# Bulging threshold of solder on a long finger pad

Molten solder pinned to both long edges of a strip pad of width $w$ forms a ridge of circular section. This page derives that the ridge is stable against small deformations up to an edge angle of $\pi/2$, where its cross-sectional area is $\pi w^2/8$. A fuller ridge is unstable against lengthwise redistribution if the pad is longer than a critical wavelength. On a sufficiently long pad, and while the edges stay pinned, the energy keeps falling until the bulge is wide enough to meet a like bulge on the next pad.

## Premises and conventions

1. **Geometry.** The pad is a flat strip of width $w$ and length $L$, flush with a flat solder mask, and carries no component lead. The coordinate $x$ runs across the pad from its centre line, $y$ is the height above it, and $z$ runs along it from $0$ to $L$.
2. **Liquid.** The solder is fully molten and incompressible. It has a fixed volume and a uniform surface tension $\gamma$. Gravity and reactions with the pad are left out, so the energy is the interfacial energy.
3. **Pinning.** The solder covers the pad, and its contact lines stay at $x=\pm w/2$. The Young angles of pad and mask satisfy $\theta_p<\pi/2<\theta_m$. Step 2 gives the range of edge angles for which the lines stay in place.
4. **Ends.** The cross-sections at $z=0$ and $z=L$ are held in the shape of the uniform ridge.

The edge angle $\theta$ is measured through the liquid, from the pad to the free surface. It lies between $0$ and $\pi$ and is in radians in all formulas.

We call the ridge **stable** if every small deformation allowed by these premises raises the energy at second order in its amplitude. We call it **unstable** if some allowed deformation lowers the energy at that order.

## Step 1: The uniform ridge

By the Young–Laplace law, a liquid at rest without gravity has a surface of constant mean curvature. A ridge that does not vary along $z$ therefore has a circular arc as its section. Let $R$ be the radius and $\varphi$ the polar angle about the axis of the circle, measured from the upward vertical. The arc is

$$x=R\sin\varphi,\qquad y=R(\cos\varphi-\cos\theta),\qquad -\theta\le\varphi\le\theta .$$

Its ends lie on the pad edges when $R\sin\theta=w/2$. The radius and the excess pressure $p$ in the liquid are then

$$R=\frac{w}{2\sin\theta},\qquad p=\frac{\gamma}{R}=\frac{2\gamma\sin\theta}{w}. \tag{1}$$

The section is a circular sector of area $R^2\theta$ minus the triangle formed by the axis and the two contact points. The triangle has the signed area $R^2\sin\theta\cos\theta$. This is negative for $\theta>\pi/2$, when the axis lies above the pad and the triangle adds to the sector. Hence

$$A=R^2(\theta-\sin\theta\cos\theta)=\frac{w^2}{4}\,\frac{\theta-\sin\theta\cos\theta}{\sin^2\theta}. \tag{2}$$

Differentiating at fixed $w$ gives

$$\frac{dA}{d\theta}=\frac{w^2}{2}\,\frac{\sin\theta-\theta\cos\theta}{\sin^3\theta}. \tag{3}$$

The function $\sin\theta-\theta\cos\theta$ vanishes at $\theta=0$ and has the derivative $\theta\sin\theta>0$. It is therefore positive on $(0,\pi)$, and $A$ rises monotonically with $\theta$. Each amount of solder per unit length corresponds to one edge angle.

The wetted area is fixed, so the energy of the solid interfaces is a constant. The remaining energy per unit length is $\gamma$ times the arc length:

$$e=2\gamma R\theta=\frac{\gamma w\theta}{\sin\theta}. \tag{4}$$

Its derivative is $de/d\theta=\gamma w(\sin\theta-\theta\cos\theta)/\sin^2\theta$. Dividing by (3) gives

$$\frac{de}{dA}=\frac{2\gamma\sin\theta}{w}=p. \tag{5}$$

The pressure is thus the energy cost of adding a unit volume to the ridge.

## Step 2: When the edges stay pinned

Regard $e$ as a function of $A$ and $w$. Scaling all lengths by a common factor multiplies $e$ and $w$ by that factor and $A$ by its square. Euler's theorem on homogeneous functions gives $e=(\partial e/\partial w)\,w+2\,(\partial e/\partial A)\,A$. With (1), (2), (4) and (5),

$$\left(\frac{\partial e}{\partial w}\right)_A=\frac{e}{w}-\frac{2}{w}\,pA=\gamma\cos\theta .$$

Moving one contact line outward by a small distance $\delta$ therefore costs $\gamma\delta\cos\theta$ per unit length in free surface. By Young's equation, wetting that width of a solid with Young angle $\theta_Y$ changes the solid's interfacial energy by $-\gamma\delta\cos\theta_Y$.

An advance onto the mask thus costs $\gamma(\cos\theta-\cos\theta_m)\,\delta$. A retreat by $\delta$ onto the pad costs $\gamma(\cos\theta_p-\cos\theta)\,\delta$. Both costs are positive when

$$\theta_p<\theta<\theta_m , \tag{6}$$

which is Gibbs's pinning condition. The costs are of first order in $\delta$, so they outweigh second-order energy changes for small deformations. By premise 3 the range (6) contains $\pi/2$.

## Step 3: The pressure has a maximum

From (1), $dp/d\theta=2\gamma\cos\theta/w$. Dividing by (3) gives

$$\frac{dp}{dA}=\frac{d^2e}{dA^2}=\frac{4\gamma}{w^3}\,\frac{\sin^3\theta\,\cos\theta}{\sin\theta-\theta\cos\theta}. \tag{7}$$

This has the sign of $\cos\theta$. The pressure is largest at $\theta=\pi/2$, where the section is a semicircle of radius $w/2$ and area

$$A_c=\frac{\pi w^2}{8}. \tag{8}$$

Consider two long stretches of the same ridge, one slightly fuller than the other. Below $A_c$ the fuller stretch has the higher pressure, so by (5) the energy falls when it returns liquid to the thinner one. Above $A_c$ the fuller stretch has the lower pressure, and the energy falls when it draws in more liquid.

This argument treats each stretch as uniform. The next two steps include the slope along the pad and changes in the shape of the section.

## Step 4: Energy of a small deformation

Keep the axis of the undeformed ridge and write the deformed surface as

$$r(\varphi,z)=R+\xi(\varphi,z).$$

Premises 3 and 4 require $\xi=0$ at $\varphi=\pm\theta$ and at $z=0$ and $z=L$. Subscripts $\varphi$ and $z$ denote partial derivatives, and double integrals run over $-\theta\le\varphi\le\theta$ and $0\le z\le L$.

In the local radial, azimuthal and axial basis, the tangent vectors of the surface are $(r_\varphi,r,0)$ and $(r_z,0,1)$. Their cross product is $(r,-r_\varphi,-rr_z)$, and its length is the area element. The free surface has the area

$$S=\iint\sqrt{r^2+r_\varphi^2+r^2r_z^2}\;d\varphi\,dz .$$

Expanding the root to second order in $\xi$ and its derivatives gives the change

$$\Delta S=\iint\left(\xi+\frac{\xi_\varphi^2}{2R}+\frac{R\,\xi_z^2}{2}\right)d\varphi\,dz . \tag{9}$$

Each section consists of a sector of area $\tfrac{1}{2}\int r^2\,d\varphi$ and the triangle of Step 1. The triangle does not change, because its corners are fixed. Conservation of volume therefore reads

$$\Delta V=\iint\left(R\,\xi+\frac{\xi^2}{2}\right)d\varphi\,dz=0 . \tag{10}$$

Equation (10) lets us replace the integral of $\xi$ in (9) by the integral of $-\xi^2/(2R)$. The energy change $\Delta E=\gamma\,\Delta S$ becomes

$$\Delta E=\frac{\gamma}{2R}\iint\left(\xi_\varphi^2+R^2\xi_z^2-\xi^2\right)d\varphi\,dz . \tag{11}$$

No first-order term remains, which confirms that the uniform ridge is an equilibrium. The two gradient terms raise the energy, and the term that came from volume conservation lowers it.

At first order, (10) requires

$$\iint\xi\,d\varphi\,dz=0 . \tag{12}$$

Conversely, a displacement that obeys (12) can be made to satisfy (10) by a correction of second order in its amplitude. Such a correction does not alter (11) at second order. Stability is therefore decided by the sign of (11) for displacements that obey (12) and vanish on the boundary.

## Step 5: Decomposition into modes

Since $\xi$ vanishes at both ends, it continues to a continuous function of period $L$ in $z$. Its Fourier series is

$$\xi=\xi_0(\varphi)+\sum_{m\ge1}\left[c_m(\varphi)\cos k_mz+s_m(\varphi)\sin k_mz\right],\qquad k_m=\frac{2\pi m}{L},$$

and every coefficient vanishes at $\varphi=\pm\theta$. Define

$$Q_k[u]=\int_{-\theta}^{\theta}\left[u'^2+(k^2R^2-1)\,u^2\right]d\varphi .$$

Orthogonality of the sines and cosines turns (11) into

$$\Delta E=\frac{\gamma L}{2R}\left(Q_0[\xi_0]+\frac{1}{2}\sum_{m\ge1}\left(Q_{k_m}[c_m]+Q_{k_m}[s_m]\right)\right). \tag{13}$$

The terms with $m\ge1$ integrate to zero along the pad. Condition (12) thus reduces to $\int\xi_0\,d\varphi=0$.

**The part that is uniform along the pad.** Extend $\xi_0$ by zero to the full circle $-\pi\le\varphi\le\pi$. The result is continuous, has period $2\pi$ and has zero mean. Wirtinger's inequality for such functions states that

$$\int\xi_0'^2\,d\varphi\ge\int\xi_0^2\,d\varphi ,$$

with equality if and only if the function is a combination of $\cos\varphi$ and $\sin\varphi$. A nonzero combination of these cannot vanish on an interval, whereas the extended function vanishes for $\theta<|\varphi|\le\pi$. Hence $Q_0[\xi_0]>0$ for every nonzero $\xi_0$. A change of section that is the same all along the pad raises the energy at any edge angle.

**The parts that vary along the pad.** Expand a coefficient $u$, standing for $c_m$ or $s_m$, in the sine series that vanishes at both edges:

$$u=\sum_{n\ge1}u_n\sin\frac{n\pi(\varphi+\theta)}{2\theta}.$$

These sines are orthogonal, as are their derivatives, and the square of each sine integrates to $\theta$. Therefore

$$Q_k[u]=\theta\sum_{n\ge1}\lambda_n(k)\,u_n^2,\qquad \lambda_n(k)=\left(\frac{n\pi}{2\theta}\right)^2+k^2R^2-1 . \tag{14}$$

The factor $\lambda_n(k)$ increases with both $n$ and $k$, so its smallest value in (13) is $\lambda_1(2\pi/L)$. If this value is positive, no term in (13) is negative, and any nonzero deformation raises the energy.

If it is negative, take the displacement of amplitude $a$

$$\xi=a\cos\frac{\pi\varphi}{2\theta}\,\sin\frac{2\pi z}{L}. \tag{15}$$

It vanishes on the edges and at the ends, and it obeys (12). Equations (13) and (14) give

$$\Delta E=\frac{\gamma\theta La^2}{4R}\left[\left(\frac{\pi}{2\theta}\right)^2+\left(\frac{2\pi R}{L}\right)^2-1\right], \tag{16}$$

which is then negative. The sign of the bracket in (16) thus decides between stability and instability.

To first order, (15) changes the local section by $\int R\,\xi\,d\varphi=(4\theta Ra/\pi)\sin(2\pi z/L)$. One half of the ridge swells at the expense of the other, so the unstable mode is a lengthwise redistribution of solder.

## Step 6: The threshold

For $\theta\le\pi/2$ we have $(\pi/2\theta)^2\ge1$, and the bracket in (16) is positive for every finite $L$.

For $\theta>\pi/2$, the factor $\lambda_1(k)$ is negative when $k^2R^2<1-(\pi/2\theta)^2$. With $R$ from (1), this means that the wavelength $2\pi/k$ exceeds

$$\Lambda_c=\frac{\pi w}{\sin\theta\,\sqrt{1-\pi^2/(4\theta^2)}}. \tag{17}$$

**Result.** Under premises 1–4 and within the pinning range (6), the ridge is stable at every length if $A\le\pi w^2/8$, that is, if $\theta\le\pi/2$. If $A>\pi w^2/8$, it is stable for $L<\Lambda_c$ and unstable for $L>\Lambda_c$. The surface tension multiplies the whole of (16), so it enters neither $A_c$ nor $\Lambda_c$.

**Threshold on a pad of given length.** On $(\pi/2,\pi)$ both $\sin\theta$ and $1-\pi^2/(4\theta^2)$ are positive and strictly concave, so $\ln\Lambda_c$ is strictly convex. Since $\Lambda_c$ diverges at both ends of this interval, it has a single minimum. Numerical minimisation of (17) puts it at an edge angle of 120.7°, where $\Lambda_c/w$ is 5.48. A pad with a smaller ratio $L/w$ has no unstable mode at any pinned edge angle.

On a longer pad the ridge is unstable between the two roots of $\Lambda_c(\theta)=L$. The lower root $\theta_L$ is the bulging threshold, and (2) gives the corresponding area $A_L$.

For $L\gg w$, put $\theta_L=\pi/2+\varepsilon$. To first order in $\varepsilon$, $\sin\theta_L=1$ and $1-\pi^2/(4\theta_L^2)=4\varepsilon/\pi$. Equation (17) then gives $\varepsilon=\pi^3w^2/(4L^2)$. By (3), $dA/d\theta=w^2/2$ at $\pi/2$, so to leading order in $w^2/L^2$

$$\theta_L\simeq\frac{\pi}{2}+\frac{\pi^3w^2}{4L^2},\qquad A_L\simeq\frac{\pi w^2}{8}\left(1+\frac{\pi^2w^2}{L^2}\right). \tag{18}$$

The threshold approaches $\pi w^2/8$ from above as the pad gets longer.

## Step 7: From a bulge to a bridge

Equation (16) describes the onset of bulging. To follow the energy to a finite amplitude, we use the uniform-ridge energy (4) in the limit $L\to\infty$.

Let parallel pads have the pitch $P>w$. For $\theta>\pi/2$ the arc includes the points $\varphi=\pm\pi/2$, so the ridge overhangs its pad and has the full width $2R$. Two equal sections facing each other on adjacent pads touch when $2R=P$. By (1) and (2), this happens at

$$\theta_b=\pi-\arcsin\frac{w}{P},\qquad A_b=\frac{P^2}{4}\left(\theta_b+\frac{w}{P}\sqrt{1-\frac{w^2}{P^2}}\right). \tag{19}$$

We assume $\theta_b<\theta_m$, so that the edges stay pinned up to contact. Since $\theta_b>\pi/2$, we have $A_b>A_c$.

Start from a uniform ridge of area $A$ with $A_c<A<A_b$, which does not touch an equally filled neighbour. Divide it into a bulge of area $A_+$ over a fraction $f$ of the length and a remainder of area $A_-$:

$$A_+=A+(1-f)\,s,\qquad A_-=A-f\,s,\qquad f=\frac{A-A_c}{A_b-A_c}. \tag{20}$$

The mean area equals $A$ for every value of the difference $s=A_+-A_-$. As $s$ grows from $0$ to $A_b-A_c$, the bulge grows to $A_b$ and the remainder thins to $A_c$.

Join the two parts to each other and to the held ends by transition pieces of fixed length. The energy and volume of these pieces do not grow with $L$, so they drop out of the averages as $L\to\infty$. The mean energy per unit length is then $\bar e=f\,e(A_+)+(1-f)\,e(A_-)$, and (5) gives

$$\frac{d\bar e}{ds}=f(1-f)\left[p(A_+)-p(A_-)\right]. \tag{21}$$

Along this path $A_+>A_-\ge A_c$ for $s>0$, and by (7) the pressure falls with area in that range. The derivative (21) is therefore negative all the way to contact. In the long-pad limit, two neighbouring ridges filled above $\pi w^2/8$ can lower their energy continuously by forming facing bulges that bridge the gap.

## Numerical illustration: Sn-Ag-Cu on quad flat package pads

Take pads of width 0.20 mm and length 2.0 mm at a pitch of 0.40 mm. Solder paste is printed through a stencil of thickness $t$, with an aperture equal to the pad, and is then melted.

We model the molten Sn-Ag-Cu with assumed parameters, so the results are those of the model. The assumed surface tension is 0.5 N/m and the assumed density $\rho$ is 7000 kg/m³. The assumed Young angles are 20° on the pad and 160° on the mask. The paste has an assumed metal volume fraction $\eta$ of 0.5, and the molten ridge has the area $A=\eta tw$.

By (8), the long-pad threshold $A_c$ is 0.0157 mm². It is reached at a stencil thickness $\pi w/(8\eta)$ of 0.157 mm.

For the given length, solving $\Lambda_c=L$ gives a threshold angle $\theta_L$ of 94.8°. The ratio $A_L/A_c$ is 1.115, against 1.099 from the leading-order form (18). The corresponding stencil thickness is 0.175 mm.

The edge angle $\theta$ runs in the figure from just above $\pi/2$ to the assumed mask angle, and the curves show $\Lambda_c/w$ from (17) and from the long-pad form (18) solved for the length. The ridge is unstable where the full curve lies below the line $L/w$ = 10, a range that begins at 94.8° and includes the minimum of 5.48 at 120.7°. The long-pad form follows the full curve near $\pi/2$, but it falls below it at larger angles and has no minimum.

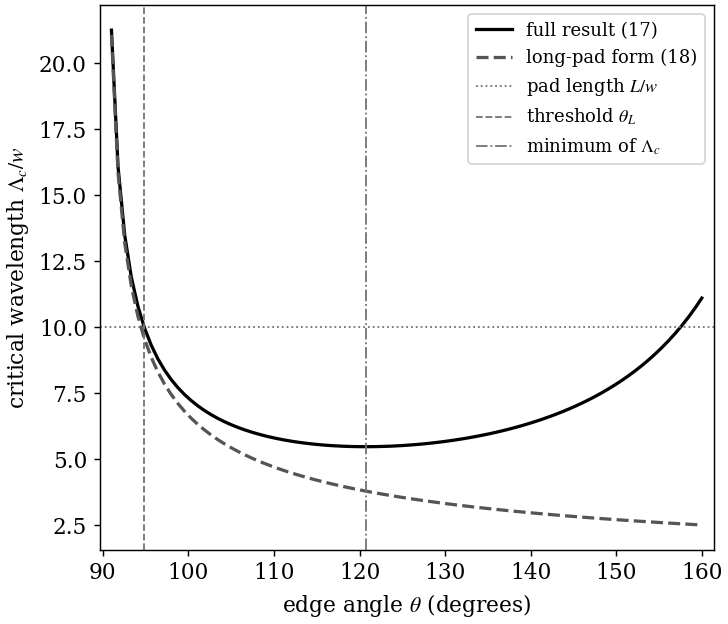

For three stencils, the edge angle follows from (2) and the critical wavelength from (17). All three angles lie within the pinning range (6).

| Stencil thickness (mm) | $A/A_c$ | Edge angle | $\Lambda_c$ (mm) | Uniform ridge on this pad |
|---|---|---|---|---|
| 0.12 | 0.764 | 77.6° | none | stable, since $A<A_c$ |
| 0.17 | 1.08 | 93.5° | 2.32 | stable, since $L<\Lambda_c$ |
| 0.20 | 1.27 | 100.5° | 1.44 | unstable, since $L>\Lambda_c$ |

For the thickest deposit, (1) gives an excess pressure of 4.92 kPa. The ridge height $H=R(1-\cos\theta)$ is 0.120 mm. With the gravitational acceleration $g$ of 9.81 m/s², the hydrostatic difference $\rho gH$ left out by premise 2 is 0.17 % of that pressure.

Two such ridges would be separated by 0.197 mm if they stayed uniform. By (19), facing bulges touch at an edge angle of 150°, which is below the assumed mask angle. The section at contact is 6.10 times that of the uniform ridge. In the long-pad limit, (20) reaches this section over 4.0 % of the length, and the free-surface energy (4), averaged along the pad, is then 3.7 % lower than for the uniform ridge.

On the pad of length 2.0 mm, the model ridge is stable for stencils thinner than 0.175 mm, and the 0.20 mm deposit starts to bulge. A stencil no thicker than 0.157 mm keeps a pinned ridge of this width stable at any pad length.